Dear colleague,

Making the column of your capacitor macro longer leaves its mismatch-limited accuracy unchanged, up to a correction of order 1/N that I derive below. For random weight errors the limit is w²/e², where w² is the weight variance and e² the error variance. For your 512 rows and an e/w of 1 percent, that is a power ratio of 10000, or 40.0 dB. Thermal noise, readout noise and a common offset each add a scale at which this limit gives way.

1. THE LIMIT

Let y = Σ wᵢxᵢ be the intended dot product over i = 1…N, and let d = Σ eᵢxᵢ be its error. The inputs xᵢ are independent, with zero mean and variance s². They are independent of the weights wᵢ and of the static errors eᵢ, which have zero mean and variances w² and e². Brackets ⟨ ⟩ denote the average over inputs, weights and errors, and R is the ratio of average signal power to average error power.

Squaring y gives terms ⟨wᵢwⱼ⟩⟨xᵢxⱼ⟩. Those with i ≠ j vanish because ⟨xᵢxⱼ⟩ = 0, and N equal terms remain:

⟨y²⟩ = N w² s²
⟨d²⟩ = N e² s²
R = w²/e²

Both powers grow as N and as s², so both factors cancel.

Dimensional analysis supplies part of this result. Give weights and inputs separate units. Then s alone carries the input unit and cannot appear in the pure number R, which leaves R = f(e/w, N). Since d is linear in the errors, f is proportional to (w/e)². The absence of N comes from the vanishing cross terms, not from the units.

2. YOUR MACRO AS A MODEL

Each row has a metal capacitor Cᵢ = C(1 + δᵢ) between its driver and a common line. The driver applies wᵢxᵢ, with xᵢ in volts and wᵢ = +1 or −1 with equal probability, so w = 1. The δᵢ are independent of each other, of the weights and of the inputs, with zero mean and standard deviation ε. Here ε is your 1 percent. The line carries no other capacitance and settles at

V = Σ Cᵢwᵢxᵢ / Σ Cᵢ.

To first order in the δᵢ, with δ̄ their mean over the rows, the error is

(1/N) Σ wᵢxᵢ(δᵢ − δ̄).

The mean drops out because a common change of all capacitors leaves the divider unchanged. Since ⟨(δᵢ − δ̄)²⟩ = ε²(1 − 1/N), the static limit becomes

R = 1/[ε²(1 − 1/N)] = (1/ε²)(1 + 1/N + …).

At N = 1 the static error vanishes, as it must for a single capacitor driving an otherwise unloaded line. At 512 rows the correction raises R by 0.20 percent.

Now add two noises, independent of the signal and of each other. Opening the reset switch samples thermal noise on the total capacitance NC. The mean energy NC⟨V²⟩/2 = k_BT/2 gives a line variance k_BT/(NC). The drivers are taken as noiseless. The readout adds a variance v² at the line, with v independent of N and s.

The signal power on the line is s²/N. Multiplying every power by N refers it to one row:

R = s²/(S + H + Q)
S = ε²s²(1 − 1/N)   (mismatch)
H = k_BT/C   (thermal)
Q = N v²   (readout)

The thermal term, like the mismatch term at large N, does not depend on length. The readout term does, because charge sharing shrinks the signal while v stays fixed.

The three voltages s, v and √(k_BT/C) form two independent ratios, so R depends on four pure numbers: N, ε, v/s and k_BT/(Cs²). Input power therefore returns as soon as a noise with its own voltage scale is present.

3. NUMBERS FOR 512 ROWS

I assume an rms input s of 0.5 V, a unit capacitor C of 2 fF, a temperature T of 300 K and a readout noise v of 0.2 mV rms. These are model parameters, so the results belong to the model. The rms contributions referred to one row are:

Mismatch, √S: 5.00 mV
Thermal, √H: 1.44 mV
Readout, √Q: 4.53 mV

Together they give R = 5260, or 37.2 dB. Mismatch supplies 53 percent of the error power and readout 43 percent. The signal on the line is 22.1 mV rms.

4. REGIMES AND CROSSOVERS

One expansion serves for every parameter that enters a single term of S + H + Q. Let B be the term that the parameter controls and G the sum of the other two. Then

B < G:  R = (s²/G)(1 − B/G + …)
B > G:  R = (s²/B)(1 − G/B + …)

and the crossover is B = G. A subscript c marks the crossover value.

Input amplitude. With s_c² = (H + Q)/[ε²(1 − 1/N)],

small s:  R = [s²/(H + Q)](1 − s²/s_c² + …)
large s:  R = {1/[ε²(1 − 1/N)]}(1 − s_c²/s² + …)

Here s_c = 0.475 V. The assumed input lies above it, on the side where mismatch dominates.

Mismatch. With ε_c² = (H + Q)/[s²(1 − 1/N)],

small ε:  R = [s²/(H + Q)](1 − ε²/ε_c² + …)
large ε:  R = {1/[ε²(1 − 1/N)]}(1 − ε_c²/ε² + …)

The second line requires ε to remain small compared with 1, since the error was linearised. Here ε_c = 0.951 percent, so better matching alone can raise R to at most s²/(H + Q), or 40.4 dB.

Capacitance at fixed ε. With C_c = k_BT/(S + Q),

small C:  R = (Cs²/k_BT)(1 − C/C_c + …)
large C:  R = [s²/(S + Q)](1 − C_c/C + …)

Here C_c = 0.0912 fF, below the assumed capacitor. Temperature enters through T/C, so low temperature corresponds to large C and high temperature to small C.

Readout noise. With v_c² = (S + H)/N,

small v:  R = [s²/(S + H)](1 − v²/v_c² + …)
large v:  R = [s²/(Nv²)](1 − v_c²/v² + …)

Here v_c = 0.230 mV.

Length. N enters both S and Q. The derivative of S + H + Q with respect to N is ε²s²/N² + v², which is positive, so in this model every added row lowers R. Define a = k_BT/(Cε²s²) and N_v = ε²s²/v². Then

R = (1/ε²)/(1 + a − 1/N + N/N_v).

At N = 1, R = s²/(H + v²). In the range where both 1/N and N/N_v are small compared with 1 + a,

R = {1/[ε²(1 + a)]}[1 + (1/N − N/N_v)/(1 + a) + …].

This is the plateau. The two length corrections cancel at N = √N_v, here 25 rows. At large N,

R = [s²/(Nv²)](1 − N_c/N + …), with N_c = N_v(1 + a).

N_c marks the end of the plateau and equals 677 rows. Keeping the 1/N term in S + H = Q gives a quadratic whose larger root is 676 rows. Your 512 rows lie below this crossover.

The plot below shows R in decibels against N, with ε = 1 percent, s = 0.5 V, C = 2 fF, T = 300 K and v = 0.2 mV held fixed. Without readout noise the ratio levels off as rows are added, whereas the full R bends away from that level towards the falling readout line. Where the two partial curves cross, the full R lies 3.0 dB below both.

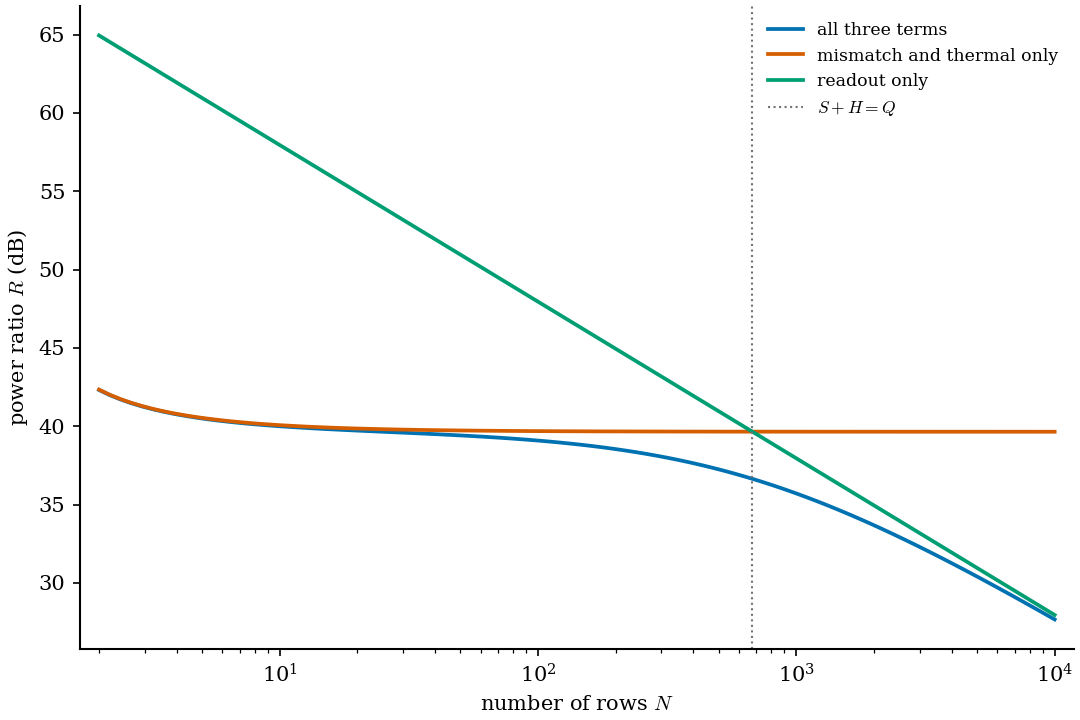

5. A COMMON OFFSET

Suppose each driver also couples to the line independently of the stored weight and adds an effective weight m, the same in every row. Let the inputs have mean μ, and let s² now denote their full mean square ⟨xᵢ²⟩. The weights are independent with zero mean, so the signal and S keep their form. The coupling adds a fourth term to the row-referred error:

M = m²[s² + (N − 1)μ²].

The first part comes from the N squares, the second from the N(N − 1) pairs, each contributing m²μ². With μ = 0 the offset adds m² to ε² and leaves the limit independent of length. With μ ≠ 0 the pairs overtake the squares once |μ|/s exceeds 1/√(N − 1), here 4.4 percent.

For m < ε, the offset equals the large-N mismatch term ε²s² at

N_m = 1 + (ε²/m² − 1)s²/μ².

With an assumed m of 0.1 percent and an assumed μ/s of 0.5, N_m is 397 rows, fewer than you have. The total then falls to 35.0 dB.

In m itself, write M = m²K with K = s² + (N − 1)μ². The crossover is m_c² = (S + H + Q)/K, and

small m:  R = [s²/(S + H + Q)](1 − m²/m_c² + …)
large m:  R = [s²/(m²K)](1 − m_c²/m² + …)

Here m_c = 0.121 percent. I set m = μ = 0 again from here on.

6. ONE MACRO AGAINST THE ENSEMBLE

R describes an average over macros. For one macro with frozen δᵢ and no noise, averaging over inputs alone gives

r = N / Σ(δᵢ − δ̄)².

If the δᵢ are Gaussian, the sum is ε² times a chi-square variable X with n = N − 1 degrees of freedom. Its moments are

⟨Xᵗ⟩ = 2ᵗ Γ(n/2 + t)/Γ(n/2).

Setting t = −1 gives ⟨1/X⟩ = 1/(n − 2) for n > 2. The mean of r therefore exceeds the ensemble ratio by the factor (N − 1)/(N − 3) for N > 3, and it diverges for N = 2 and N = 3. The second derivative of ln⟨Xᵗ⟩ at t = 0 gives the variance of ln r:

var(ln r) = ψ₁(n/2) = 2/n + 2/n² + …

where ψ₁ is the trigamma function. At N = 2 the variance is π²/2, a standard deviation of 9.6 dB. At 512 rows it is 0.27 dB. Length does not raise the ensemble limit, but it makes individual macros agree more closely with it.

7. WHAT TO ENLARGE

Replace each unit capacitor by p parallel copies with independent mismatch, each of capacitance C and relative deviation ε. Averaging reduces ε² to ε²/p, and the larger capacitance reduces H to H/p:

R = s²/[(S + H)/p + Q].

The crossover is p_c = (S + H)/Q, here 1.32. For p well below p_c, R grows in proportion to p. For p well above it, R approaches s²/Q, which is 40.9 dB. Four copies give 39.6 dB.

In this model, then, more capacitor area per row buys accuracy up to the readout limit s²/Q = s²/(Nv²), while more rows do not. Raising that limit takes a smaller v, a larger s or fewer rows.